# How finely can I image a void through a flat wafer?

I want the smallest lateral distance that a focused longitudinal wave can resolve at a void beneath a flat wafer, and how the coupling liquid and the lens enter it.

**Conventions.** The $z$ axis is the wafer normal, pointing from the liquid into the wafer. Fields vary as $e^{-i\omega t}$ with $\omega=2\pi f$. The sound speeds are $c_l$ in the liquid and $c_L$ for longitudinal waves in the wafer, with $c_l<c_L$. Angles $\theta$ are measured in the liquid from the normal, and $K$ is the length of the wavevector component parallel to the surface. Both media are lossless, and the wafer is an isotropic elastic solid.

## Problem 1. Which scalar field do I image?

*The wafer has density $\rho$, shear modulus $G$ and longitudinal modulus $M$. Find a scalar that carries the longitudinal wave alone, and its speed.*

**Solution.** The displacement $\mathbf u$ obeys

$$\rho\,\ddot{\mathbf u}=(M-G)\,\nabla(\nabla\cdot\mathbf u)+G\,\nabla^2\mathbf u .$$

I take the divergence and write $\Delta=\nabla\cdot\mathbf u$. The two terms in $G$ cancel:

$$\rho\,\ddot\Delta=M\,\nabla^2\Delta,\qquad c_L=\sqrt{M/\rho}.$$

Shear waves have $\nabla\cdot\mathbf u=0$, so they drop out of $\Delta$. I therefore use the dilatation $\Delta$ as the image field, and a scalar calculation suffices.

## Problem 2. Which rays of the lens get through?

*A plane wave in the liquid meets the flat wafer at angle $\theta$. For which angles does a longitudinal wave propagate into the depth?*

**Solution.** The surface is the same at every lateral position, so the parallel wavevector is conserved. In the liquid it is

$$K=\frac{\omega}{c_l}\sin\theta .$$

In the wafer, the wave equation of Problem 1 gives

$$k_z^2=\frac{\omega^2}{c_L^2}-K^2 .$$

A propagating wave needs $k_z^2>0$, hence

$$K<\frac{\omega}{c_L}\qquad\Longleftrightarrow\qquad \sin\theta<\frac{c_l}{c_L}.$$

This is Snell's law with the refracted ray kept short of grazing. If the edge ray of the lens has sine $s_m=\sin\theta_m$, the propagating longitudinal waves fill at most a disc of radius

$$K_m=\min\!\left(\frac{\omega s_m}{c_l},\,\frac{\omega}{c_L}\right).$$

Opening the lens beyond $s_m=c_l/c_L$ leaves this disc unchanged.

## Problem 3. What happens to the rays outside the disc?

*Take $K=b\,\omega/c_L$ with $b>1$. How does the part of the dilatation that decays from the entry face depend on depth?*

**Solution.** Now $k_z^2$ is negative, and the decaying solution is

$$\Delta\propto e^{iKx-\kappa z},\qquad \kappa=\frac{\omega}{c_L}\sqrt{b^2-1}.$$

After a thickness $d$ its amplitude has fallen by the factor $e^{-\kappa d}$. This factor is not zero, and it approaches one as $b\to1$. I therefore make it a premise of what follows that the image is built from propagating longitudinal waves. Problem 6 puts a number on one excluded component.

## Problem 4. What is the focal spot of an evenly filled disc?

*The lens brings all propagating components into phase at one point of the void plane, including the phases gained in the wafer. Each element $d^2K$ of the disc $K<K_m$ arrives with the same weight. Find the one-way Rayleigh distance, defined as the distance from the centre of the incident focal field to its first zero.*

**Solution.** With a weight $W(K)$ that depends on the length $K$ alone, the field at distance $r$ from the focus is

$$\Delta(r)=\int W\,e^{i\mathbf K\cdot\mathbf r}\,d^2K=2\pi\int_0^{K_m}W(K)\,J_0(Kr)\,K\,dK .$$

The angular integral has produced the Bessel function $J_0$. For $W=1$ I use $\int_0^{a}J_0(Kr)K\,dK=a\,J_1(ar)/r$ and divide by the central value $\pi K_m^2$:

$$\frac{\Delta(r)}{\Delta(0)}=\frac{2J_1(K_mr)}{K_mr}.$$

Let $j_{1,1}$ be the first positive zero of $J_1$; its value is 3.832. The Rayleigh distance is then

$$r_R=\frac{j_{1,1}}{K_m}.$$

As long as the lens, and not refraction, limits the disc, this reads

$$r_R=\frac{j_{1,1}}{2\pi}\,\frac{c_l}{f\,s_m},$$

where the numerical factor $j_{1,1}/(2\pi)$ is 0.61.

## Problem 5. Can another lens do better?

*Show that no lens aperture brings $r_R$ below $(j_{1,1}/2\pi)\,c_L/f$, provided the weight $W(K)\ge0$ does not rise towards the edge of the disc. Show also that this proviso is needed.*

**Solution.** For the evenly filled disc the bound is immediate. Problem 2 gives $K_m\le\omega/c_L$, so

$$r_R=\frac{j_{1,1}}{K_m}\;\ge\;\frac{j_{1,1}}{2\pi}\,\frac{c_L}{f}.$$

For a weight that falls with $K$, I build $W$ from evenly filled discs of radius $a\le K_m$, stacked with non-negative amounts $d\mu(a)$. Problem 4 gives the field of each disc, so

$$\Delta(r)=2\pi\int \frac{a\,J_1(ar)}{r}\,d\mu(a).$$

For $0<r<j_{1,1}/K_m$ every argument $ar$ lies below $j_{1,1}$. Every $J_1(ar)$ is then positive, and so is the sum. The first zero, if there is one, cannot lie closer than $j_{1,1}/K_m$, and the bound stands.

As an example I take $W=1-(K/K_m)^2$. The field is proportional to $J_2(K_mr)/(K_mr)^2$, and its first zero lies at 0.817 times $2\pi/K_m$, farther out than the 0.610 of the even disc.

To see why the proviso matters, I put all the weight into a thin ring at $K=\omega/c_L$, approached from inside. The field tends to $J_0(\omega r/c_L)$, whose first zero lies at 0.383 times $c_L/f$. That is closer than the bound. A ring-shaped pupil is therefore outside the result, even though it obeys the same refraction limit.

**Result.** For propagating longitudinal waves through a flat isotropic wafer, with components in phase at the focus and a weight that does not rise towards the edge,

$$\boxed{\,r_R\;\ge\;\frac{j_{1,1}}{2\pi}\,\frac{c_L}{f}\,}$$

with the numerical factor 0.61. The liquid speed has cancelled. A slower liquid reduces the sine of the usable cone's half-angle, $c_l/c_L$, in the same proportion as its wavelength $c_l/f$, so changing the liquid cannot lower the bound while $c_l<c_L$.

## Problem 6. A void beneath a silicon wafer

*I image at 230 MHz through a wafer 100 µm thick. Find the usable aperture and the bound, compare two lenses with edge sines 0.1 and 0.5, and find the frequency at which the bound reaches 10 µm.*

**Solution.** I represent the wafer by an isotropic model solid. Its longitudinal modulus is set equal to the compiled $C_{11}$ of silicon, 165.64 GPa (Oses 2018, temperature not stated). I assume a density of 2300 kg/m³ for the wafer and a sound speed of 1500 m/s for the liquid. The results below belong to this model.

*Speed and wavelength.* Problem 1 gives $c_L$ = 8490 m/s, and the wavelength in the wafer is $c_L/f$ = 36.9 µm.

*Usable aperture.* Problem 2 gives $\sin\theta<$ 0.177, a cone of half-angle 10.2° in the liquid.

*Excluded waves.* For a component with $b$ = 1.2, the factor $e^{-\kappa d}$ of Problem 3 is 1.2 × 10⁻⁵ across the wafer.

*Bound.* Problem 5 gives

$r_R\ge$ **22.5 µm**.

*Two lenses.* I fill each usable disc evenly. The middle column uses the full lens aperture in the liquid without a wafer; the last column uses the disc that survives refraction.

| Edge sine of lens | $r_R$ in liquid alone (µm) | $r_R$ beneath wafer (µm) |
|---|---|---|
| 0.1 | 39.8 | 39.8 |
| 0.5 | 7.95 | 22.5 |

The narrow lens lies wholly inside the usable cone, so the wafer leaves its Rayleigh distance unchanged. The wide lens overfills the cone and lands on the bound. Its spot beneath the wafer is 2.83 times as wide as in the liquid alone.

Does a wider lens or a slower liquid keep sharpening the spot beneath the wafer? I plot $r_R$ against the edge sine at 230 MHz for evenly filled discs, with the assumed liquid and with one of half its sound speed, 750 m/s. The slower liquid gives the smaller spot for narrow lenses, but both wafer curves level off at the same 22.5 µm, while the curve for the liquid alone keeps falling.

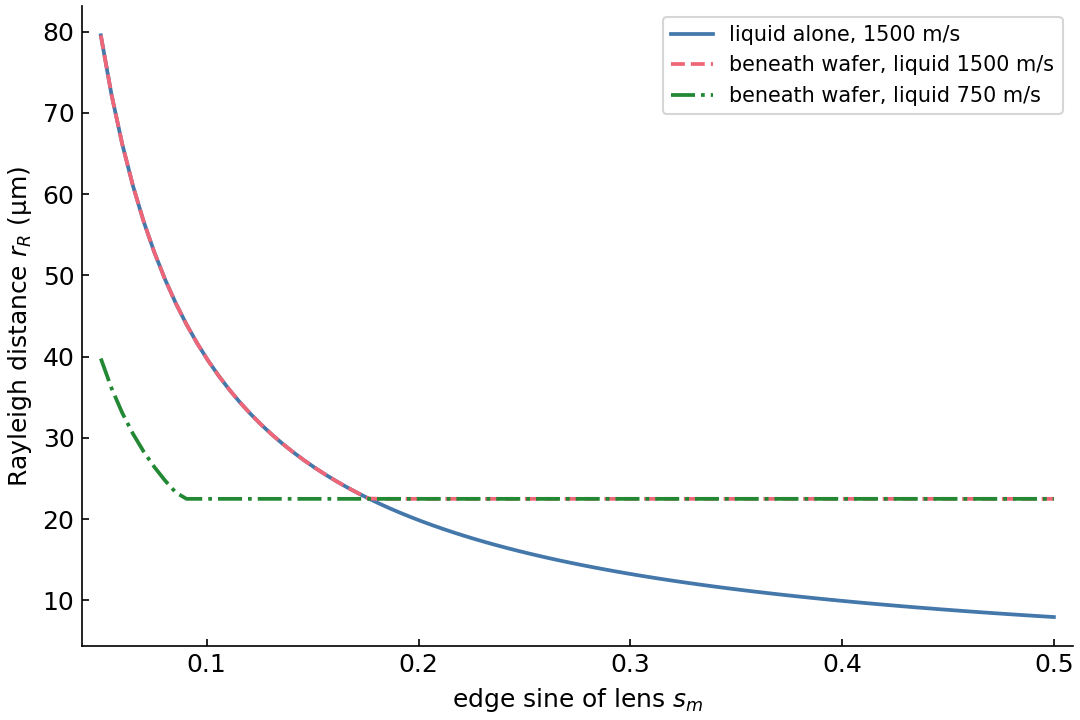

*Frequency.* With the aperture exhausted, I solve the bound for $f$:

$$f=\frac{j_{1,1}}{2\pi}\,\frac{c_L}{r_R}.$$

For $r_R$ = 10 µm this gives 518 MHz. Below that frequency, no lens covered by the premises of Problem 5 reaches the target in this model wafer.